Does the Hellmann–Feynman theorem hold for an approximate wavefunction?

I describe stretched H₂ with two configurations in a minimal basis and want the slope of the energy with respect to the bond length. The Hellmann–Feynman theorem gives dE/dλ = ⟨ψ|∂H/∂λ|ψ⟩, but its proof uses Hψ = Eψ, which my wavefunction does not satisfy. What replaces it? Does optimizing the coefficients restore it? And if they are slightly off, is the expectation value as accurate as the energy?

Answer

The slope is the expectation value plus two corrections, one for a basis that moves with λ and one for parameters that are not optimized. Problems 1 to 5 derive them, and Problems 6 to 8 evaluate them for your molecule.

Throughout, H(λ) is Hermitian and depends smoothly on a real parameter λ. The trial state ψ is normalized and smooth, it and its first derivatives lie in the domain of H, and E = ⟨ψ|H|ψ⟩. The expectation-value property

A = ⟨ψ|∂H/∂λ|ψ⟩

is taken to be finite. A prime denotes the derivative of a function of one variable.

Problem 1. Find dE/dλ for an arbitrary normalized ψ(λ).

Solution. The product rule gives three terms. Since H is Hermitian, the two that contain dψ/dλ are complex conjugates:

dE/dλ = A + 2 Re⟨dψ/dλ|H|ψ⟩.

Differentiating ⟨ψ|ψ⟩ = 1 gives 2 Re⟨dψ/dλ|ψ⟩ = 0. Subtracting E times this zero yields

dE/dλ = A + 2 Re⟨dψ/dλ|H − E|ψ⟩.   (1)

For an eigenstate the residual (H − E)ψ is zero, and (1) is the ordinary Hellmann–Feynman theorem.

Problem 2. Let ψ(λ, c) depend on real parameters c = (c₁, c₂, …), chosen by some differentiable rule c(λ). Separate the last term of (1) into its two sources.

Solution. Take ψ to be normalized for every λ and c, and count a complex coefficient as two real parameters. The chain rule for E(λ, c) reads

dE/dλ = ∂E/∂λ + g·c′,   gₖ = ∂E/∂cₖ,

where ∂/∂λ is taken at fixed c. Apply (1) with cₖ in the role of λ. Because H does not contain cₖ,

gₖ = 2 Re⟨∂ψ/∂cₖ|H − E|ψ⟩.

Applying (1) to λ at fixed c gives ∂E/∂λ = A + P. Together,

dE/dλ = A + P + N,   (2)

P = 2 Re⟨∂ψ/∂λ|H − E|ψ⟩,

N = g·c′.

P is the basis term, or Pulay term: it comes from the change of ψ at fixed parameters. N is the nonvariational correction. The last term of (1) is the sum P + N, and it equals N when ψ has no explicit dependence on λ.

Problem 3. Give conditions under which N and P vanish although ψ is not an eigenstate.

Solution. Suppose that E is stationary with respect to every parameter that changes with λ. Then each product gₖcₖ′ is zero, so N = 0 and

dE/dλ = ∂E/∂λ = A + P.

The slope can then be found without c′. If, in addition, ψ has no explicit dependence on λ, the space of trial states is independent of λ and P = 0. Hence

dE/dλ = A   (fully optimized state, λ-independent space).   (3)

This is the generalized Hellmann–Feynman theorem.

For a finite linear space of trial states, stationarity means that (H − E)ψ is orthogonal to every vector of the space. If the space is fixed, dψ/dλ lies in it, and the last term of (1) vanishes by orthogonality. If the space moves, dψ/dλ can have a component outside it, and twice the real part of that component's overlap with the residual is P.

Problem 4. The parameters miss their optimum c₀(λ) by δ = c − c₀. Find the leading errors of the energy and of its slope.

Solution. Assume that E(λ, c) has continuous third derivatives and that its Hessian Bₖₗ = ∂²E/∂cₖ∂cₗ is positive definite at c₀. Write E₀(λ) = E(λ, c₀(λ)) and b = ∂g/∂λ at c₀. Since g vanishes at c₀, Taylor's theorem gives

E − E₀ = ½ δ·Bδ + O(δ³),   (4)

g = Bδ + O(δ²).

By Problem 3, ∂E/∂λ equals E₀′ at c₀. Its gradient with respect to c is b, because mixed derivatives commute. Therefore

∂E/∂λ − E₀′ = b·δ + O(δ²).

Differentiating the identity g(λ, c₀(λ)) = 0 gives b + Bc₀′ = 0. With B symmetric, b·δ = −c₀′·Bδ, and so

A + P − E₀′ = −g·c₀′ + O(δ²).   (5)

If ψ has no explicit dependence on λ, P = 0. The error of A is then first order in δ unless b·δ = 0, while the error of E is second order.

Two consequences follow from (5). First, A + P + g·c₀′ reproduces E₀′ with an error O(δ²). Here c₀′ = −B⁻¹b may be evaluated with B and b taken at c, since that changes it by O(δ) and it multiplies g = O(δ).

Second, adding N = g·(c₀′ + δ′) to (5) gives

dE/dλ − E₀′ = g·δ′ + O(δ²).

Thus N supplies the slope of the approximate energy curve. That slope agrees with E₀′ up to O(δ²) if δ′ is itself O(δ).

Problem 5. Solve the case of two configurations without expanding in δ.

Solution. Let Φ₊ and Φ₋ be real and orthonormal, with Hamiltonian matrix elements

H₊₊ = M − D,   H₋₋ = M + D,   H₊₋ = K.

M, D and K depend on λ through H and through any motion of the basis. Take D > 0 and

ψ = cos θ Φ₊ − sin θ Φ₋.

The energy is

E = M − D cos 2θ − K sin 2θ.   (6)

Define Γ = √(D² + K²) and θ₀ = ½ arctan(K/D), so that D = Γ cos 2θ₀ and K = Γ sin 2θ₀. With δ = θ − θ₀, equation (6) becomes E = M − Γ cos 2δ. Its minimum is E₀ = M − Γ, and

E − E₀ = 2Γ sin²δ,   g = 2Γ sin 2δ.   (7)

At fixed θ the derivative of δ with respect to λ is −θ₀′, so

∂E/∂λ = M′ − Γ′ cos 2δ − 2Γθ₀′ sin 2δ.

Subtracting E₀′ = M′ − Γ′ leaves

A + P − E₀′ = −2Γθ₀′ sin 2δ + 2Γ′ sin²δ,   (8)

where the definitions of Γ and θ₀ give

Γ′ = (DD′ + KK′)/Γ,   θ₀′ = (DK′ − KD′)/(2Γ²).

Equations (7) and (8) are (4) and (5) with B = 4Γ and with the remainders in closed form.

Problem 6. Construct M, D and K for H₂ with one Gaussian on each atom.

Solution. Use atomic units (bohr, hartree) and angles in radians. Clamp the protons on the z axis at ±R/2. The nonrelativistic Hamiltonian contains the kinetic energy of the two electrons, their attraction to both protons, their mutual repulsion, and the proton repulsion 1/R.

Place two normalized functions χa and χb, each of the form (2α/π)^(3/4) exp(−αr²) about its own centre, at z = ±X/2. Keeping X distinct from R separates the motion of the basis from that of the nuclei. The overlap is s = exp(−αX²/2).

The square of either function is a Gaussian cloud of unit charge, and the product χaχb is s times the same cloud centred at the midpoint. The potential of one cloud at distance x, and the repulsion of two clouds a distance x apart, are

f(x) = erf(√(2α) x)/x,   f(0) = 2√(2α/π),

w(x) = erf(√α x)/x,   w(0) = 2√(α/π).

Adding kinetic energy and nuclear attraction gives the one-electron integrals

haa = 3α/2 − f((R − X)/2) − f((R + X)/2),

hab = s [α(3 − αX²)/2 − 2f(R/2)].

Since f is smooth and even, f((R − X)/2) may be replaced by f(0) in values and first derivatives at X = R.

The orthonormal orbitals are φ± = (χa ± χb)/√(2(1 ± s)). Let Φ± be the singlet with both electrons in φ±. The third singlet, with one electron in each orbital, is odd under inversion and does not couple to these two. Expanding the orbital products in clouds gives

h± = (haa ± hab)/(1 ± s),

J± = [w(0) + w(X) + 2w(0)s² ± 4w(X/2)s]/[2(1 ± s)²],

K = [w(0) − w(X)]/[2(1 − s²)].

The diagonal elements are H₊₊ = 2h₊ + J₊ + 1/R and H₋₋ = 2h₋ + J₋ + 1/R. M is their mean, and D = (H₋₋ − H₊₊)/2.

Take an assumed exponent α = 0.3 bohr⁻² and the geometry R = X = 3 bohr. All the numbers that follow belong to this model. The overlap is s = 0.259, and in hartree

M = -0.64864,   D = 0.20718,   K = 0.15621,

Γ = 0.25947,   E₀ = -0.90811.

The optimal angle is θ₀ = 0.3230, which gives Φ₋ a weight sin²θ₀ = 0.101.

Problem 7. Take λ = R with X frozen. Find the expectation-value property and its error when θ misses θ₀.

Solution. At fixed X and θ the state ψ does not depend on R, so P = 0 and A is the derivative of (6) with both held fixed. Neither J± nor K contains R, hence

A = 2 cos²θ ∂h₊/∂R + 2 sin²θ ∂h₋/∂R − 1/R².   (9)

At X = R,

∂h±/∂R = −[½ f′(R) ± s f′(R/2)]/(1 ± s),

f′(x) = [f(0) exp(−2αx²) − f(x)]/x.

At θ₀, equation (9) gives A = 0.05670 hartree/bohr. A central difference of the lowest eigenvalue, with step 0.0001 bohr and X frozen, gives 0.05670 hartree/bohr, in agreement with (3).

For (8) we need K′ = 0 and D′ = ∂h₋/∂R − ∂h₊/∂R. These give Γ′ = −0.0861 hartree/bohr and θ₀′ = 0.125 bohr⁻¹. Each row below lists δ, then the energy error E − E₀ in hartree, then the errors A − E₀′ and A + gθ₀′ − E₀′ in hartree/bohr:

δ = 0.1:   0.00517;   −0.0146;   −0.00172

δ = 0.01:   5.19 × 10⁻⁵;   −0.00132;   −1.72 × 10⁻⁵

δ = 0.001:   5.19 × 10⁻⁷;   −1.30 × 10⁻⁴;   −1.72 × 10⁻⁷

From the second row to the third, δ falls tenfold. The error of A falls about tenfold, while the errors of the energy and of the corrected property fall about a hundredfold.

The relative error of each of the three quantities, taken in magnitude against E₀ for the energy and E₀′ for the other two, is plotted as a function of δ on logarithmic axes, with α = 0.3 bohr⁻² and the basis frozen at X = R = 3 bohr. At small δ the curve for A has slope 1, while those for E and A + gθ₀′ have slope 2. At δ = 0.01 the energy is off by only 0.0057 percent but A by 2.3 percent, which the correction reduces to 0.030 percent.

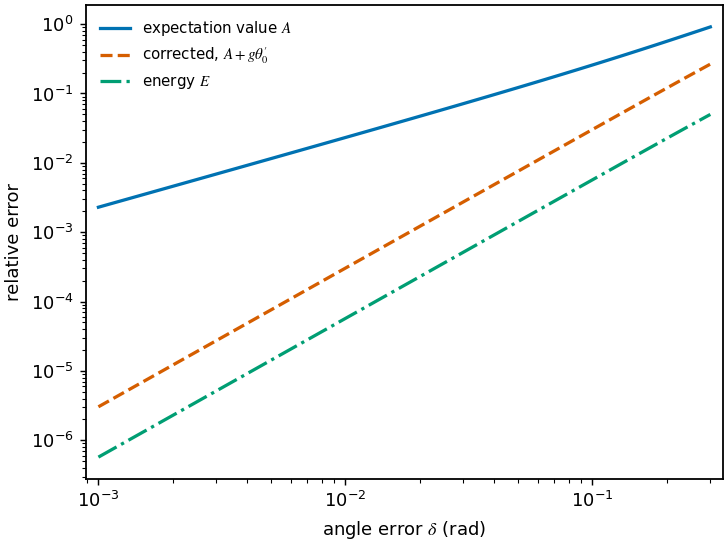

Problem 8. Let the basis follow the nuclei, X = R. Evaluate all three terms of (2), first for the optimal angle and then for the angle given by first-order perturbation theory in K.

Solution. A is still given by (9). Because H does not contain X, equation (1) with X as the variable shows that P is the derivative of (6) with respect to X:

P = ∂M/∂X − cos 2θ ∂D/∂X − sin 2θ ∂K/∂X.

Differentiating the integrals of Problem 6 gives, in hartree/bohr,

∂M/∂X = 0.00061,   ∂D/∂X = -0.02763,   ∂K/∂X = 0.03068.

A prime now means ∂/∂R + ∂/∂X. Thus D′ = -0.13544 hartree/bohr, K′ = ∂K/∂X and θ₀′ = 0.204 bohr⁻¹.

At the optimal angle, in hartree/bohr,

A = 0.05670,   P = 0.00420,   N = 0,   sum = 0.06090.

The central difference of the lowest eigenvalue with the basis moving is 0.06090 hartree/bohr. The slope is positive, so the force −dE/dR pulls the stretched bond together. Optimization has removed N and left P.

With the diagonal of the matrix as the unperturbed Hamiltonian, the first-order coefficient of Φ₋ relative to Φ₊ is −(K/D)/2. This defines the rule

θ₁ = arctan[(K/D)/2],   θ₁′ = ½(DK′ − KD′)/(D² + K²/4),

and the energy is (6) evaluated at θ₁. Here θ₁ = 0.3605, δ = 0.0375 and θ₁′ = 0.281 bohr⁻¹. By (7), the energy lies 7.29 × 10⁻⁴ hartree above E₀, and g = 0.0389 hartree. With N = gθ₁′ the three terms are, in hartree/bohr,

A = 0.05160,   P = 0.00111,   N = 0.01091,   sum = 0.06362.

The central difference of this approximate energy curve is 0.06362 hartree/bohr, which confirms (2). By (8), its slope exceeds that of the optimized curve by g(θ₁′ − θ₀′) + 2Γ′ sin²δ = 0.00271 hartree/bohr.

For this state of the stretched molecule, an energy within 0.080 percent of the optimized total energy goes with a nonvariational correction that makes up 17 percent of its slope.